# Coverage–exposure law for precursor-mediated oxygen uptake

## Statement

Let $\theta$ be the density of chemisorbed O atoms divided by its saturation value $N$. A constant molecular flux $F$ strikes a surface that is clean at $t=0$. Each sticking molecule supplies $g$ atoms, none of which desorbs. The sticking probability is

$$S=S_0\frac{1-\theta}{1-\theta+K\theta},\tag{1}$$

with constants $S_0>0$ and $K\ge0$. Then, for $\theta<1$,

$$(1-K)\theta-K\ln(1-\theta)=at,\qquad a=\frac{gS_0F}{N}.\tag{2}$$

For $K=0$ uptake is linear until saturation; for $K=1$ it follows the first-order Langmuir law $\theta=1-e^{-at}$.

Two readings $0<\theta_1<\theta_2<1$ at times $t_1<t_2$ determine both parameters. With $h_i=-\ln(1-\theta_i)-\theta_i$ and $D=h_2t_1-h_1t_2$,

$$K=\frac{\theta_1t_2-\theta_2t_1}{D},\qquad a=\frac{\theta_1h_2-\theta_2h_1}{D}.\tag{3}$$

For error-free times and independent coverage errors of standard deviation $\sigma$, the first-order uncertainties are

$$\sigma_K=\frac{\sigma}{D}\sqrt{t_2^2w_1^2+t_1^2w_2^2},\qquad \sigma_a=\frac{\sigma}{D}\sqrt{h_2^2w_1^2+h_1^2w_2^2},\tag{4}$$

where $w_i=1+K\theta_i/(1-\theta_i)$.

## Inverse problem

Si(111)-7×7 is exposed at 300 K to O₂, an ideal gas of the same temperature with molecular mass $m$ = 32 amu. The pressure is $p$ = 10⁻⁶ Pa, with an independent relative uncertainty $\epsilon_p$ = 10%. The model assumes $g$ = 2 and $N$ = 8 × 10¹⁴ cm⁻². The readings, made for this exercise, have $\sigma$ = 0.01. Find $K$ and $S_0$.

| Reading | $t$ (s) | $\theta$ |
|---|---|---|
| 1 | 500 | 0.47 |
| 2 | 1200 | 0.91 |
| control | 800 | 0.70 |

**Solution.** Here $h_1$ = 0.165, $h_2$ = 1.50 and $D$ = 551 s. Equations (3) and (4) give

$K$ = 0.20 ± 0.04,

and $a$ = 0.00101 s⁻¹ with a relative uncertainty of 3.3%. Thus $K$ lies more than $5\sigma_K$ from both the linear and the Langmuir value.

The Hertz–Knudsen flux is $F=p/\sqrt{2\pi mk_BT}$ = 2.69 × 10¹² cm⁻² s⁻¹. The model's initial sticking probability $aN/(gF)$ is therefore

$S_0$ = 0.150 ± 0.016.

At the control time, Eq. (2) predicts $\theta$ = 0.703, within $\sigma$ of the unused reading.

Evaluating Eq. (2) at all times with $K$ = 0.20 and $a$ = 0.00101 s⁻¹ gives the full uptake curve, which passes through readings 1 and 2 by construction and is tested by the control. The linear ($K=0$) and Langmuir ($K=1$) laws are drawn with the same $a$, so all three curves share their initial slope. The inferred curve stays close to the linear law at low coverage, then bends over and approaches saturation much sooner than the Langmuir curve.

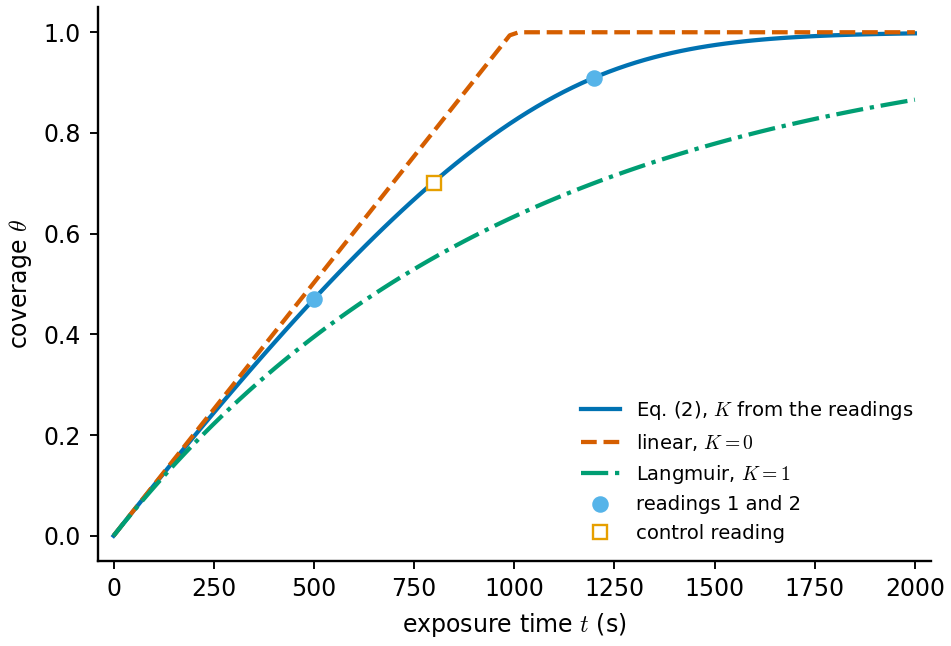

## Proof

**Sticking law.** Let molecules be trapped with coverage-independent probability $\xi$ into a precursor state whose population is quasi-stationary. They leave it by chemisorption at rate $k_a(1-\theta)$ or by desorption at rate $k_d$, so

$$S=\xi\,\frac{k_a(1-\theta)}{k_a(1-\theta)+k_d}.$$

This is Eq. (1) with $K=k_d/(k_a+k_d)$ and $S_0=\xi(1-K)$. In this mechanism the data imply $k_d/k_a=K/(1-K)$ = 0.25.

**Uptake.** The atom balance $N\,d\theta/dt=gFS$ separates into

$$\left(1-K+\frac{K}{1-\theta}\right)d\theta=a\,dt.$$

Integration from the clean surface gives Eq. (2).

**Inversion.** At the two readings, Eq. (2) is linear in $a$ and $K$:

$$at_i-Kh_i=\theta_i.\tag{5}$$

Cramer's rule gives Eq. (3). The solution is unique because $h/\theta=\sum_{n\ge1}\theta^n/(n+1)$ increases with $\theta$, so that $aD=\theta_1\theta_2(h_2/\theta_2-h_1/\theta_1)>0$.

**Errors.** Since $dh/d\theta=\theta/(1-\theta)$, varying Eq. (5) gives $t_i\,\delta a-h_i\,\delta K=w_i\,\delta\theta_i$, whence

$$\delta K=\frac{t_2w_1\,\delta\theta_1-t_1w_2\,\delta\theta_2}{D},\qquad \delta a=\frac{h_2w_1\,\delta\theta_1-h_1w_2\,\delta\theta_2}{D}.\tag{6}$$

Adding independent contributions in quadrature yields Eq. (4). The weights $w_i=S_0/S(\theta_i)$ are 1.18 and 3.00. Because $S_0\propto a/p$ at fixed $N$, $g$ and $T$,

$$\left(\frac{\sigma_{S_0}}{S_0}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\epsilon_p^2.$$

The pressure term is the larger one here. It does not affect $K$, since Eq. (3) contains neither $F$, $g$ nor $N$.

A common error in normalising the readings to saturation, $\delta\theta_i=\eta\theta_i$, does affect $K$. Equation (6) gives

$$\delta K=\eta\,\frac{t_2w_1\theta_1-t_1w_2\theta_2}{D},$$

so coverages that are all 1% too high shift $K$ by −0.013.